\section{Hunziker distortion and the analyticity of Coulomb energy surfaces}

\subsection{Premises and statement}

One non-relativistic, spinless electron moves in the field of two fixed point nuclei with charges $Z_1>0$ and $Z_2\ge 0$ at the positions $X=(X_1,X_2)\in\mathbb{R}^6$. We use atomic units, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$, so that lengths are in bohr and energies in hartree. The electronic Hamiltonian is
\begin{equation}
h(X)=-\frac12\Delta-\sum_{k=1}^{2}\frac{Z_k}{|x-X_k|}.
\label{eq:h}
\end{equation}
It acts in $L^2(\mathbb{R}^3)$, with norm $\|\cdot\|$ and a scalar product that is antilinear in its first argument. The Sobolev space $H^2$ carries the norm $\|(1-\Delta)\varphi\|$. Repeated Cartesian indices $i,j$ are summed. The nuclear repulsion $Z_1Z_2/R$, with $R=|X_1-X_2|$, is real analytic for $R>0$; we leave it out of $h(X)$, since adding it changes none of the analyticity statements below.

Hardy's inequality, followed by $\|\nabla\varphi\|^2\le\|\varphi\|\,\|\Delta\varphi\|$, gives for every point $a$, every $\varphi\in H^2$ and every $\epsilon>0$
\begin{equation}
\left\|\frac{\varphi}{|x-a|}\right\|\le 2\|\nabla\varphi\|\le\epsilon\|\Delta\varphi\|+\epsilon^{-1}\|\varphi\|.
\label{eq:hardy}
\end{equation}
By the Kato--Rellich theorem, $h(X)$ is therefore self-adjoint on $H^2$ and bounded below.

A family of operators depending on $\xi$ in an open subset of $\mathbb{C}^N$ is called \emph{analytic of type A} if the operators are closed, have a common domain, and map each fixed vector of that domain to a holomorphic function of $\xi$. Fix a reference configuration $X^0$ with $R_0=|X_1^0-X_2^0|>0$ and write $h_0=h(X^0)$. We prove three statements.
\begin{enumerate}
\item For $X$ near $X^0$ there are unitary operators $U$, depending on $X$, such that $Uh(X)U^{-1}$ extends to an analytic family of type A in $X-X^0$.
\item An isolated simple eigenvalue of $h_0$ continues to an eigenvalue $E(X)$ of $h(X)$ that is real analytic near $X^0$.
\item For an isolated eigenvalue of finite multiplicity $m>1$, the symmetric polynomials of the $m$ eigenvalues that issue from it are real analytic near $X^0$. For two centres these eigenvalues can be labelled so that each is real analytic in $R$.
\end{enumerate}

\subsection{Derivatives of the undistorted potential}

A quadratic form $q$ is form bounded by the Laplacian if there are constants $C_1,C_2$ such that $|q[\psi]|\le C_1\|\nabla\psi\|^2+C_2\|\psi\|^2$ for all Schwartz functions $\psi$. For such $\psi$ the function
\begin{equation}
\Phi_\psi(a)=\int\frac{|\psi(x)|^2}{|x-a|}\,d^3x
\end{equation}
is smooth, and its derivatives define the quadratic forms of the derivatives of $1/|x-a|$ with respect to $a$. The first derivatives of $1/|x-a|$ are bounded in modulus by $|x-a|^{-2}$. Hence $|\nabla_a\Phi_\psi|\le4\|\nabla\psi\|^2$ by \eqref{eq:hardy}, and they are form bounded.

For the second derivatives take the normalised Gaussians $\psi_\lambda=(\lambda^2/\pi)^{3/4}e^{-\lambda^2|x|^2/2}$, for which $\|\nabla\psi_\lambda\|^2=3\lambda^2/2$. Newton's theorem for a spherical charge distribution gives
\begin{equation}
\Phi_{\psi_\lambda}(a)=\frac{\operatorname{erf}(\lambda|a|)}{|a|}
=\frac{2\lambda}{\sqrt\pi}\left(1-\frac{\lambda^2|a|^2}{3}+\dots\right),
\end{equation}
so that
\begin{equation}
\left.\frac{\partial^2\Phi_{\psi_\lambda}}{\partial a_1^2}\right|_{a=0}=-\frac{4\lambda^3}{3\sqrt\pi}.
\label{eq:second}
\end{equation}
The modulus of \eqref{eq:second} grows as $\lambda^3$, whereas $C_1\|\nabla\psi_\lambda\|^2+C_2$ grows as $\lambda^2$. No choice of constants gives a bound for all $\lambda$. The second-order term of a Taylor expansion of $h(X)$ is thus not form bounded by the Laplacian.

The moving singularity also limits the smoothness of eigenvectors. For $Z_2=0$ the ground state is proportional to $e^{-Z_1|x-X_1|}$, with a Fourier transform proportional to $e^{-ip\cdot X_1}(p^2+Z_1^2)^{-2}$. An $n$th derivative with respect to $X_1$ multiplies this by $n$ components of $p$. The result is square integrable if and only if $\int_1^\infty p^{2n-6}\,dp$ converges, that is, for $n\le2$. This eigenvector has no third derivative in $L^2$, although its eigenvalue $-Z_1^2/2$ is constant. We therefore pass to coordinates in which the singularities do not move.

\subsection{The distortion}

Let $v_1,\dots,v_N$ be smooth real vector fields on $\mathbb{R}^3$, not all constant, whose derivatives of each order from the first onwards are bounded. Write $v_\alpha'$ for the Jacobian matrix of $v_\alpha$, and let $L$ be the supremum of the operator norm of $v_\alpha'(y)$ over $\alpha$ and $y$. Define
\begin{equation}
F_\xi(y)=y+\sum_{\alpha=1}^{N}\xi_\alpha v_\alpha(y),\qquad
X_k(\xi)=F_\xi(X_k^0),\qquad
\kappa=L\sum_{\alpha=1}^{N}|\xi_\alpha|.
\label{eq:F}
\end{equation}
In the coordinate $y$ defined by $x=F_\xi(y)$, the nucleus at $X_k(\xi)$ sits at $X_k^0$ for every $\xi$.

To reach all configurations near $X^0$, choose a smooth real function $\chi$ on $[0,\infty)$ that equals $1$ near $0$ and vanishes on $[1,\infty)$, and put $f_k(y)=\chi(|y-X_k^0|/R_0)$. Then $f_k(X_{k'}^0)=\delta_{kk'}$. As the fields take the six products of $f_1$ and $f_2$ with the three Cartesian unit vectors. The parameters $\xi_\alpha$ are then the six components of $X-X^0$, and
\begin{equation}
F_\xi(y)=y+\sum_{k=1}^{2}(X_k-X_k^0)\,f_k(y).
\label{eq:six}
\end{equation}
This step uses the premise $R_0>0$. Since $f_k$ changes by $1$ over the distance $R_0$, the mean value theorem gives $L\ge1/R_0$. A condition of the form $\kappa<\text{const}$ therefore defines a neighbourhood that shrinks to a point as the nuclei approach each other.

Return to general fields, and let $\xi$ be real with $\kappa<1$. For given $x$, the map $y\mapsto x-\sum_\alpha\xi_\alpha v_\alpha(y)$ is a contraction with constant $\kappa$. By Banach's fixed point theorem $F_\xi(y)=x$ has a unique solution, so $F_\xi$ is a bijection of $\mathbb{R}^3$. Its Jacobian matrix, $J_{ij}=\partial F_{\xi,i}/\partial y_j$, is
\begin{equation}
J=1+K,\qquad K=\sum_\alpha\xi_\alpha v_\alpha',\qquad \|K\|\le\kappa.
\label{eq:J}
\end{equation}
The singular values of $J$ lie between $1-\kappa$ and $1+\kappa$. By the inverse function theorem $F_\xi$ is a diffeomorphism. The determinant $D=\det J$ equals $1$ at $\xi=0$ and cannot pass through zero, so $(1-\kappa)^3\le D\le(1+\kappa)^3$.

Now define the volume-corrected change of coordinates
\begin{equation}
(U_\xi\psi)(y)=D(y)^{1/2}\,\psi\bigl(F_\xi(y)\bigr).
\label{eq:U}
\end{equation}
Because $d^3x=D\,d^3y$, the operator $U_\xi$ preserves the norm. It is invertible, and hence unitary. The functions $D^{\pm1/2}$ are bounded together with their first and second derivatives, and so are the Jacobian matrices of $F_\xi$ and $F_\xi^{-1}$. The chain rule then shows that $U_\xi$ and $U_\xi^{-1}$ map $H^2$ into itself. Consequently
\begin{equation}
\tilde h(\xi)=U_\xi\,h\bigl(X(\xi)\bigr)\,U_\xi^{-1}
\end{equation}
is self-adjoint on $H^2$ and has the same eigenvalues and multiplicities as $h(X(\xi))$.

\subsection{The transformed operator}

Introduce, with $\partial_i=\partial/\partial y_i$,
\begin{equation}
w=\tfrac12\ln D,\qquad w_i=\partial_iw,\qquad G=J^{-1}(J^{-1})^{\mathsf T}.
\end{equation}
The matrix $G$ is symmetric. If $\varphi=U_\xi\psi$, then $\psi\circ F_\xi=e^{-w}\varphi$, and the chain rule gives
\begin{equation}
(\nabla_x\psi)\circ F_\xi=e^{-w}\,(J^{-1})^{\mathsf T}\,(\nabla\varphi-\varphi\nabla w).
\end{equation}
In the integral of the squared modulus, the factor $e^{-2w}$ cancels against $d^3x=e^{2w}d^3y$:
\begin{equation}
\int|\nabla_x\psi|^2\,d^3x=\int\overline{(\partial_i\varphi-w_i\varphi)}\;G_{ij}\,(\partial_j\varphi-w_j\varphi)\,d^3y.
\end{equation}
A self-adjoint operator is determined by its quadratic form, so an integration by parts yields
\begin{equation}
U_\xi\Delta U_\xi^{-1}=(\partial_i+w_i)\,G_{ij}\,(\partial_j-w_j).
\end{equation}
On multiplying out, the first-order terms $w_iG_{ij}\partial_j$ and $-G_{ij}w_j\partial_i$ cancel by the symmetry of $G$. There remains
\begin{equation}
U_\xi\left(-\tfrac12\Delta\right)U_\xi^{-1}=-\tfrac12\,\partial_iG_{ij}\partial_j+W,\qquad
W=\tfrac12\bigl[\partial_i(G_{ij}w_j)+G_{ij}w_iw_j\bigr],
\label{eq:kin}
\end{equation}
where $W$ is a multiplication operator.

The potential of nucleus $k$ becomes multiplication by $-Z_k/|F_\xi(y)-F_\xi(X_k^0)|$. For $y\ne X_k^0$ set
\begin{equation}
r_k=|y-X_k^0|,\qquad \omega_k=\frac{y-X_k^0}{r_k},\qquad
d_k=\sum_\alpha\xi_\alpha\,\frac{v_\alpha(y)-v_\alpha(X_k^0)}{r_k}.
\end{equation}
Each difference quotient has length at most $L$, so $|d_k|\le\kappa$ uniformly in $y$, including arbitrarily small $r_k$. By \eqref{eq:F}, $F_\xi(y)-F_\xi(X_k^0)=r_k(\omega_k+d_k)$, and since $\omega_k$ is a unit vector,
\begin{equation}
\frac{1}{|F_\xi(y)-X_k(\xi)|}=\frac{M_k}{r_k},\qquad
M_k=\bigl(1+2\,\omega_k\cdot d_k+d_k\cdot d_k\bigr)^{-1/2}.
\label{eq:M}
\end{equation}
The singular factor $1/r_k$ is independent of $\xi$; the dependence on $\xi$ resides in the bounded factor $M_k$. Equations \eqref{eq:kin} and \eqref{eq:M} combine to
\begin{equation}
\tilde h(\xi)=-\tfrac12G_{ij}\,\partial_i\partial_j-\tfrac12(\partial_iG_{ij})\,\partial_j+W-\sum_{k=1}^{2}Z_k\frac{M_k}{r_k}.
\label{eq:ht}
\end{equation}

\subsection{Continuation to complex parameters}

We continue the coefficients of \eqref{eq:ht}, which requires no continuation of $U_\xi$. Let $\Omega=\{\xi\in\mathbb{C}^N:\kappa<1/3\}$. For complex $\xi$, the dot products and transposes above are taken without complex conjugation. The bounds $\|K\|\le\kappa$ and $|d_k|\le\kappa$ remain valid, by the triangle inequality.

The kinetic coefficients are built from the series
\begin{equation}
J^{-1}=\sum_{n=0}^{\infty}(-K)^n,\qquad
w=\frac12\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n}\operatorname{tr}K^n.
\label{eq:series}
\end{equation}
The $y$-derivatives of $K$ are bounded on $\Omega\times\mathbb{R}^3$. By the product rule, the $n$th terms and their first and second $y$-derivatives are bounded by a constant times $(1+n^2)\,3^{-n}$. Both series therefore converge uniformly on $\Omega\times\mathbb{R}^3$, together with these derivatives. For the potential,
\begin{equation}
|2\,\omega_k\cdot d_k+d_k\cdot d_k|\le2\kappa+\kappa^2<\frac79,
\end{equation}
so the binomial series for $M_k$ converges uniformly as well, and $|M_k|\le3/\sqrt2$.

Every term of these series is a polynomial in $\xi$ whose coefficients are bounded functions of $y$. A uniform limit of holomorphic maps into a Banach space is holomorphic, and so is a product of holomorphic maps into $L^\infty$. Hence $G_{ij}$, $\partial_iG_{ij}$, $W$ and $M_k$ are holomorphic maps from $\Omega$ to $L^\infty(\mathbb{R}^3)$. In \eqref{eq:ht} they multiply the fixed operators $\partial_i\partial_j$, $\partial_j$, $1$ and $1/r_k$. Each of these is bounded from $H^2$ to $L^2$, the last by \eqref{eq:hardy}. Thus $\tilde h(\xi)$ is holomorphic on $\Omega$ as a bounded operator from $H^2$ to $L^2$, with $\tilde h(0)=h_0$. In particular, its derivatives of all orders are bounded relative to the Laplacian.

It remains to show that $\tilde h(\xi)$ is closed as an operator in $L^2$. Let $\Gamma$ be a non-empty compact subset of the resolvent set of $h_0$. The resolvent $(h_0-z)^{-1}$ is bounded from $L^2$ to $H^2$ and continuous in $z$, so its norm has a finite maximum $b$ on $\Gamma$. By continuity there is a ball $\Omega_0\subset\Omega$ about $0$ on which $\delta h(\xi)=\tilde h(\xi)-h_0$ has norm at most $1/(2b)$ from $H^2$ to $L^2$. There $\|\delta h(\xi)(h_0-z)^{-1}\|\le1/2$, and the Neumann series
\begin{equation}
\bigl(\tilde h(\xi)-z\bigr)^{-1}=(h_0-z)^{-1}\sum_{n=0}^{\infty}\bigl[-\delta h(\xi)\,(h_0-z)^{-1}\bigr]^n
\label{eq:res}
\end{equation}
converges uniformly for $\xi\in\Omega_0$ and $z\in\Gamma$. An operator with a bounded, everywhere defined inverse is closed. Hence $\tilde h(\xi)$, with domain $H^2$, is an analytic family of type A on $\Omega_0$. With the choice \eqref{eq:six} this proves the first statement. Equation \eqref{eq:res} also shows that the resolvent is holomorphic in $\xi$ as a map from $L^2$ to $H^2$.

\subsection{Analyticity of the eigenvalues}

Let $E_0$ be an isolated eigenvalue of $h_0$ of finite multiplicity $m$. Take for $\Gamma$ a positively oriented circle about $E_0$ that neither meets nor encloses any other point of the spectrum. The Riesz projection
\begin{equation}
P(\xi)=-\frac{1}{2\pi i}\oint_\Gamma\bigl(\tilde h(\xi)-z\bigr)^{-1}dz
\end{equation}
is holomorphic from $L^2$ to $H^2$ by \eqref{eq:res}, and its range is invariant under $\tilde h(\xi)$. Shrink $\Omega_0$ so that $\|P(\xi)-P(0)\|<1$ in $L^2$. Two projections at a distance less than $1$ have equal rank, so $P(\xi)$ has rank $m$. For real $\xi$ it is a spectral projection of a self-adjoint operator, and the spectrum of $h(X(\xi))$ inside $\Gamma$ consists of $m$ eigenvalues, counted with multiplicity.

Choose an orthonormal basis $u_1,\dots,u_m$ of the range of $P(0)$ and form the holomorphic $m\times m$ matrices
\begin{equation}
\mathsf A_{\sigma\tau}=\langle u_\sigma,\tilde h(\xi)P(\xi)u_\tau\rangle,\qquad
\mathsf B_{\sigma\tau}=\langle u_\sigma,P(\xi)u_\tau\rangle.
\end{equation}
Since $\|\mathsf B-1\|\le\|P(\xi)-P(0)\|<1$, the matrix $\mathsf B$ is invertible, and the vectors $P(\xi)u_\tau$ form a basis of the range of $P(\xi)$. Let $\mathsf C$ be the matrix of $\tilde h(\xi)$ in this basis. Taking scalar products with the $u_\sigma$ gives $\mathsf A=\mathsf B\mathsf C$. The $m$ eigenvalues are therefore those of the holomorphic matrix $\mathsf C=\mathsf B^{-1}\mathsf A$.

For $m=1$, with normalised eigenvector $\varphi_0=u_1$, this reads
\begin{equation}
E=\frac{\langle\varphi_0,\tilde h(\xi)P(\xi)\varphi_0\rangle}{\langle\varphi_0,P(\xi)\varphi_0\rangle},\qquad
\varphi(\xi)=\frac{P(\xi)\varphi_0}{\langle\varphi_0,P(\xi)\varphi_0\rangle}.
\label{eq:E}
\end{equation}
The eigenvalue is holomorphic on $\Omega_0$ and real for real $\xi$. With $\xi=X-X^0$ it is a convergent power series in the six nuclear coordinates, which proves the second statement. The distorted eigenvector $\varphi(\xi)$ is holomorphic with values in $H^2$.

For $m>1$ the coefficients of $\det(z-\mathsf C)$ are holomorphic, and hence so is every symmetric polynomial of the eigenvalues. This does not imply that the individual eigenvalues are analytic in several parameters: the matrix
\begin{equation}
\begin{pmatrix}\xi_1&\xi_2\\ \xi_2&-\xi_1\end{pmatrix}
\end{equation}
is linear in $\xi$, while its eigenvalues $\pm(\xi_1^2+\xi_2^2)^{1/2}$ form a cone. The rest of the third statement needs the symmetry of the two-centre problem.

\subsection{Reduction to the internuclear distance}

Translations and rotations of the electron coordinate are unitary and commute with $\Delta$. Two configurations with the same $R$ are related by such a motion, so the spectrum of $h(X)$ is a function of $R$. To vary $R$, put the origin midway between the reference nuclei and take the single field $v(y)=y$, with parameter $\xi=s$. Then $L=1$ and
\begin{equation}
F_s(y)=(1+s)\,y,\qquad R=(1+s)R_0.
\end{equation}
Here $G$ is $(1+s)^{-2}$ times the unit matrix, and $w$ is constant in $y$, so $W=0$. Moreover $d_k=s\,\omega_k$, so $M_k=(1+s)^{-1}$. With $T=-\tfrac12\Delta$ and $V=-Z_1/r_1-Z_2/r_2$, equation \eqref{eq:ht} becomes
\begin{equation}
\tilde h(s)=\frac{T}{(1+s)^2}+\frac{V}{1+s}=\frac{h_0+sV}{(1+s)^2}.
\label{eq:dil}
\end{equation}
This is a type A family in one parameter, self-adjoint for real $s$. By Rellich's theorem for such families, the eigenvalues that issue from an isolated eigenvalue of finite multiplicity can be labelled so that each is analytic in $s$. They are then analytic in $R$ near $R_0$, and in $X$ because $R$ is analytic in $X$ for $R>0$. This completes the third statement.

The ground state meets the premises of the second statement at every $R>0$. The Coulomb potential is relatively compact with respect to $\Delta$, so by Weyl's theorem the essential spectrum is $[0,\infty)$. The trial function $e^{-Z_1r_1}$ gives an energy of at most $-Z_1^2/2<0$. The bottom of the spectrum is therefore an isolated eigenvalue, and it is simple, with a positive eigenfunction, by the Perron--Frobenius theorem for Schr\"odinger operators. The ground-state energy $E(R)$ is thus real analytic on $0<R<\infty$.

Its Taylor coefficients follow from \eqref{eq:dil}. The function $e(s)=(1+s)^2E\bigl((1+s)R_0\bigr)$ is an eigenvalue of $h_0+sV$. By \eqref{eq:E} we may insert the convergent series $e=\sum_ne_ns^n$ and $\varphi=\sum_n\varphi_ns^n$, with $e_0=E_0$ and $\langle\varphi_0,\varphi_n\rangle=0$ for $n\ge1$. The first and second orders of the eigenvalue equation are
\begin{equation}
(h_0-e_0)\varphi_1=-(V-e_1)\varphi_0,\qquad
(h_0-e_0)\varphi_2=-(V-e_1)\varphi_1+e_2\varphi_0.
\label{eq:rs}
\end{equation}
Projecting the $n$th order on $\varphi_0$ gives $e_n=\langle\varphi_0,V\varphi_{n-1}\rangle$ for $n\ge1$. For $n=3$ the first equation in \eqref{eq:rs} turns this into $-\langle\varphi_1,(h_0-e_0)\varphi_2\rangle$, and the second then eliminates $\varphi_2$:
\begin{equation}
e_1=\langle\varphi_0,V\varphi_0\rangle,\qquad
e_2=\langle\varphi_0,V\varphi_1\rangle,\qquad
e_3=\langle\varphi_1,(V-e_1)\varphi_1\rangle.
\label{eq:en}
\end{equation}
These expressions contain no derivative of the potential and are finite by \eqref{eq:hardy}. Multiplying by $(1+s)^{-2}=1-2s+3s^2-4s^3+\dots$ gives $E\bigl((1+s)R_0\bigr)=\sum_nc_ns^n$, with $c_0=e_0$ and
\begin{equation}
c_1=e_1-2e_0,\qquad
c_2=e_2-2e_1+3e_0,\qquad
c_3=e_3-2e_2+3e_1-4e_0.
\label{eq:cn}
\end{equation}
Since $e_0=\langle T\rangle+\langle V\rangle$ in the state $\varphi_0$, the first of these is the virial relation $R_0E'(R_0)=-2\langle T\rangle-\langle V\rangle$.

\subsection{Numerical illustration}

Take $Z_1=3$, $Z_2=1$ and $R_0=1$ bohr. Being simple and positive, the ground state is invariant under rotations about the axis. It is a function of the spheroidal coordinates $\mu=(r_1+r_2)/R_0\ge1$ and $\nu=(r_1-r_2)/R_0\in[-1,1]$. The volume element is $2\pi(R_0/2)^3(\mu^2-\nu^2)\,d\mu\,d\nu$. After removal of the common factor $2\pi(R_0/2)^3$, the squared norm and the forms of $T$ and $V$ are
\begin{align}
\mathsf S[\varphi]&=\iint(\mu^2-\nu^2)\,|\varphi|^2\,d\mu\,d\nu,\\
\mathsf T[\varphi]&=\frac{2}{R_0^2}\iint\bigl[(\mu^2-1)|\partial_\mu\varphi|^2+(1-\nu^2)|\partial_\nu\varphi|^2\bigr]\,d\mu\,d\nu,\\
\mathsf V[\varphi]&=-\frac{2}{R_0}\iint\bigl[(Z_1+Z_2)\mu-(Z_1-Z_2)\nu\bigr]\,|\varphi|^2\,d\mu\,d\nu.
\end{align}
We restrict them to the span of the functions $e^{-t/2}L_n(t)P_l(\nu)$, where $L_n$ and $P_l$ are Laguerre and Legendre polynomials, $t=2\beta(\mu-1)$, $0\le n\le4$ and $0\le l\le6$. The basis parameter is assumed to be $\beta=1.5$. Because the nuclei are pinned, the resulting matrices $\mathsf S$, $\mathsf T$ and $\mathsf V$ are independent of $s$, and \eqref{eq:dil} becomes
\begin{equation}
\left[\frac{\mathsf T}{(1+s)^2}+\frac{\mathsf V}{1+s}\right]\mathbf a=E\,\mathsf S\,\mathbf a
\label{eq:ritz}
\end{equation}
for the coefficient vector $\mathbf a$. The numbers below belong to this matrix problem, whose lowest eigenvalue is an upper bound on the ground-state energy by the Rayleigh--Ritz principle.

At $s=0$ the lowest eigenvalue is $e_0=-5.520968$ hartree. Enlarging the basis to $n\le5$, $l\le7$ gives $-5.520969$ hartree. With $Z_2$ set to zero, the original basis gives $-4.500000$ hartree, to be compared with $-Z_1^2/2=-4.500000$ hartree.

Equations \eqref{eq:rs} and \eqref{eq:en} hold for \eqref{eq:ritz} with the scalar product defined by $\mathsf S$, and with $\mathsf S^{-1}(\mathsf T+\mathsf V)$ and $\mathsf S^{-1}\mathsf V$ in place of $h_0$ and $V$. Together with \eqref{eq:cn} they give, in hartree,
\begin{align}
e_1&=-10.0121, & e_2&=-4.3970, & e_3&=-0.1559,\\
c_1&=1.0299, & c_2&=-0.9358, & c_3&=0.6858.
\end{align}
The curvature of the electronic energy, obtained without a second derivative of the Coulomb potential, is $E''(R_0)=2c_2/R_0^2=-1.872$ hartree/bohr$^2$. The table compares the Taylor polynomials, built from the solution at $R_0$, with the lowest eigenvalue of \eqref{eq:ritz} computed directly at two displaced configurations. Energies are in hartree.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $s=-0.1$ & $s=0.1$ \\
\hline
Degree 0 & $-5.520968$ & $-5.520968$ \\
Degree 1 & $-5.623956$ & $-5.417981$ \\
Degree 2 & $-5.633314$ & $-5.427339$ \\
Degree 3 & $-5.633999$ & $-5.426653$ \\
Direct eigenvalue & $-5.634035$ & $-5.426687$ \\
\hline
\end{tabular}
\end{center}

At both configurations the deviation from the direct eigenvalue decreases with each degree shown. For the cubic polynomial its modulus is $0.000036$ hartree at $R=0.90$ bohr and $0.000034$ hartree at $R=1.1$ bohr.

How far from $R_0$ do the Taylor polynomials follow the energy curve? The figure shows those of degrees 1 to 3 and the lowest eigenvalue of \eqref{eq:ritz} over a wider range of $s$, for $Z_1=3$, $Z_2=1$, $R_0=1$ bohr and $\beta=1.5$. The tangent leaves the curve first, the parabola lies above it under compression and below it under stretching, and the cubic stays close over the widest interval.

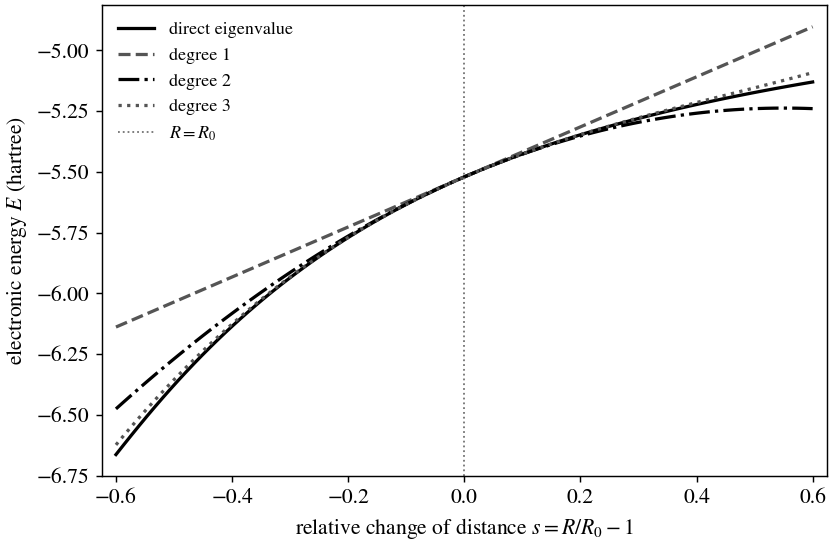

